\section*{Reading temperature from a Coulomb blockade dip}

\subsection*{Problem}

A cold test chip carries a model array of $N=10$ equal tunnel junctions in series: metal islands separated by thin oxide barriers. Each junction has resistance $R$ and an assumed capacitance $C=0.5$~fF. The array is at $T=30$~K.

The premises are as follows.
\begin{itemize}
\item The metal is normal, with a constant density of states and a continuous spectrum, and the electrons of every island are in equilibrium at $T$.
\item Electrons tunnel one at a time, in independent events.
\item The islands have no capacitance to ground or to a gate, and the source holds the total voltage $V$ fixed.
\item The charging parameter $u=E_C/(k_BT)$ is small, where $E_C=\frac{N-1}{N}\frac{e^2}{C}$.
\end{itemize}

Here $e>0$, and voltages are counted positive when they drive electrons forward. Conductance means $G=dI/dV$, with $G_T=1/(NR)$.

\begin{enumerate}
\item[(a)] Derive the depth of the dip in $G/G_T$ around $V=0$ and its full width at half depth, each with its first correction in $u$.
\item[(b)] Evaluate both at 30~K.
\item[(c)] At another stage setting the same array shows a full width of 136~mV and a depth of 1.9\,\% of $G_T$. Find the temperature without using $C$.
\end{enumerate}

\subsection*{Solution}

\paragraph{Step 1: energy released by one event.}
Let $V_i$ be the voltage across junction $i$, so that $\sum_i V_i=V$. A forward event through junction $j$ removes the charge $e$ from that capacitor. The source then passes $e/N$ through the whole chain to restore the total voltage. Hence $V_j$ falls by $\frac{e}{C}\left(1-\frac1N\right)$, and every other $V_i$ rises by $\frac{e}{NC}$. The energy released is the work of the source minus the rise in stored energy:
\begin{equation}
\frac{eV}{N}-\left[-eV_j+\frac{eV}{N}+\frac{e^2}{2C}\,\frac{N-1}{N}\right]
=eV_j-\frac{E_C}{2}.
\end{equation}
A backward event releases $-eV_j-E_C/2$.

\paragraph{Step 2: rates and current.}
With $v_j=eV_j/(k_BT)$, the golden rule with Fermi functions on both sides of the barrier gives the rates
\begin{equation}
\Gamma_j^{\pm}=\frac{k_BT}{e^2R}\,f\!\left(\pm v_j-\frac u2\right),\qquad
f(z)=\frac{z}{1-e^{-z}}=\frac z2+s(z),
\end{equation}
where $s(z)=\frac z2\coth\frac z2$ is even. Expanding in $u$,
\begin{equation}
f\!\left(v_j-\frac u2\right)-f\!\left(-v_j-\frac u2\right)=v_j-u\,s'(v_j)+O(u^3).
\end{equation}
In the steady state all junctions carry the same mean current, so it equals its average over the junctions. Define
\begin{equation}
x=\frac{eV}{Nk_BT},\qquad v_j=x+\delta v_j,\qquad \sum_j\delta v_j=0 .
\end{equation}
The linear term averages to $x$, and
\begin{equation}
I=\frac{k_BT}{eR}\left[x-\frac uN\sum_j\langle s'(v_j)\rangle+O(u^3)\right].
\end{equation}

\paragraph{Step 3: voltage fluctuations.}
Write $w=e^2/(Ck_BT)=Nu/(N-1)$. By Step 1, a forward or backward event through junction $j$ changes $\sum_i\delta v_i^2$ by $\mp2w\,\delta v_j+wu$. In the steady state the mean rate of change vanishes:
\begin{equation}
0=\sum_j\left\langle-2w\,\delta v_j\,(\Gamma_j^+-\Gamma_j^-)+wu\,(\Gamma_j^++\Gamma_j^-)\right\rangle .
\end{equation}
In units of $k_BT/(e^2R)$, the difference of the rates is $v_j$ and their sum is $2s(x)$ to leading order. Therefore
\begin{equation}
\frac1N\sum_j\langle\delta v_j^2\rangle=u\,s(x)
\end{equation}
to first order in $u$. The same balance for $\left(\sum_i\delta v_i^2\right)^2$ gives a fourth moment of order $u^2$. By the Cauchy--Schwarz inequality the third moment is then at most of order $u^{3/2}$, so it enters the current beyond order $u^2$.

Now expand $s'(v_j)$ about $x$. The first-order term drops out because $\sum_j\delta v_j=0$, which leaves
\begin{equation}
I=\frac{k_BT}{eR}\left[x-u\,s'(x)-\frac{u^2}{2}\,s(x)\,s'''(x)\right].
\end{equation}
Offset charges on the islands do not appear at this order.

\paragraph{Step 4: shape and depth of the dip.}
Since $dx/dV=e/(Nk_BT)$, term-by-term differentiation gives
\begin{equation}
\frac{G}{G_T}=1-u\,g(x)-\frac{u^2}{2}\,k(x),
\end{equation}
\begin{equation}
g(x)=s''(x)=\frac{x\sinh x-4\sinh^2(x/2)}{8\sinh^4(x/2)},\qquad
k(x)=\frac{d}{dx}\left[s(x)\,s'''(x)\right].
\end{equation}
The Taylor series of $s$ at zero gives $s(0)=1$, $s''(0)=1/6$ and $s''''(0)=-1/30$. Thus $g(0)=1/6$ and $k(0)=-1/30$, and the depth is
\begin{equation}
D=1-\frac{G(0)}{G_T}=\frac u6-\frac{u^2}{60}.
\end{equation}

\paragraph{Step 5: width.}
To leading order the half-depth point $x_0$ satisfies $g(x_0)=1/12$. The numerical root is $x_0=2.7196$. At the next order the point moves to $x_0+\delta$, where
\begin{equation}
u\left[g(x_0)+g'(x_0)\,\delta\right]+\frac{u^2}{2}k(x_0)=\frac D2=\frac{u}{12}-\frac{u^2}{120}.
\end{equation}
Solving for $\delta$ and replacing $u$ by $6D$, which is correct to this order,
\begin{equation}
\frac{\delta}{x_0}=\kappa D,\qquad
\kappa=-\frac{\frac1{20}+3k(x_0)}{x_0\,g'(x_0)}=0.392.
\end{equation}
The dip is even in $V$, so the full width is
\begin{equation}
V_{1/2}=2x_0\,\frac{Nk_BT}{e}\,(1+\kappa D),\qquad 2x_0=5.439.
\end{equation}
The leading width contains $N$, $T$ and fundamental constants, but neither $R$ nor $C$. The capacitance enters through the measurable depth $D$. This completes part (a).

\paragraph{Part (b): values at 30~K.}
The two energies are
\begin{equation}
k_BT=2.585\ \mathrm{meV},\qquad
E_C=\frac{N-1}{N}\frac{e^2}{C}=0.288\ \mathrm{meV}.
\end{equation}
Their ratio is $u=0.112$, and the depth follows:
\begin{equation}
D=\frac u6-\frac{u^2}{60}=1.84\,\%.
\end{equation}
The leading width is
\begin{equation}
2x_0\frac{Nk_BT}{e}=5.439\times10\times2.585\ \mathrm{mV}=140.6\ \mathrm{mV}.
\end{equation}
The correction factor is $1+\kappa D=1.0072$, so
\begin{equation}
V_{1/2}=141.6\ \mathrm{mV}.
\end{equation}

The dip is wider and shallower at 30~K than at 20~K, and wider and shallower still at 60~K. The curves show $G/G_T$ from Step 4 against the total voltage $V$, with $N=10$ and $C=0.5$~fF held fixed. The vertical lines mark the half-depth points at 30~K, whose separation is $V_{1/2}$.

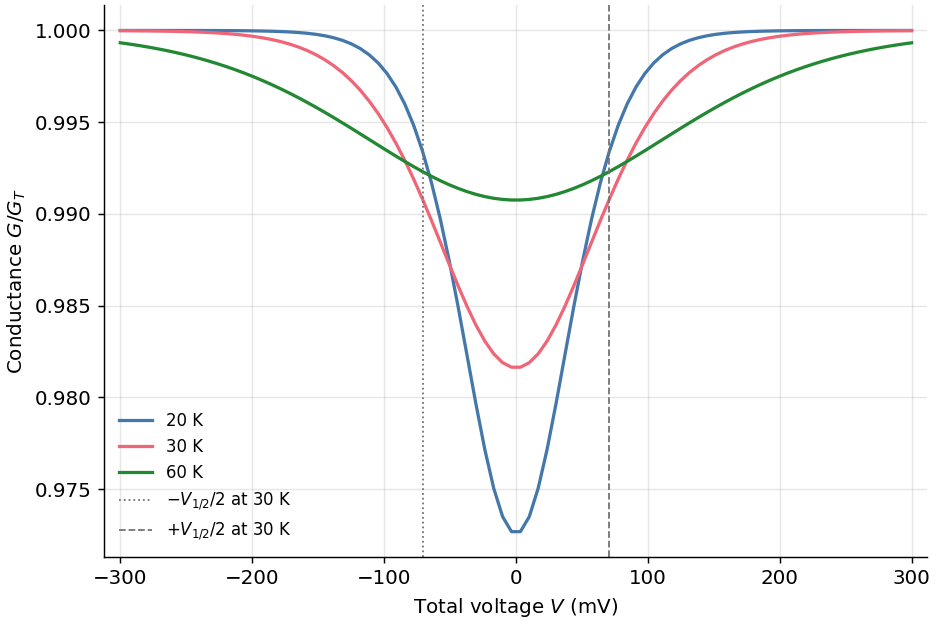

\paragraph{Part (c): temperature from the reading.}
Solving the width formula for $T$ and inserting the measured width and depth,
\begin{equation}
T=\frac{eV_{1/2}}{2x_0Nk_B\,(1+\kappa D)}=28.80\ \mathrm{K}.
\end{equation}
Without the factor $1+\kappa D$ the same reading would give 29.02~K, which is too high by 0.21~K.

\paragraph{Answer.}
At 30~K the model array has a dip of depth 1.84\,\% and full width 141.6~mV. The second reading corresponds to 28.80~K.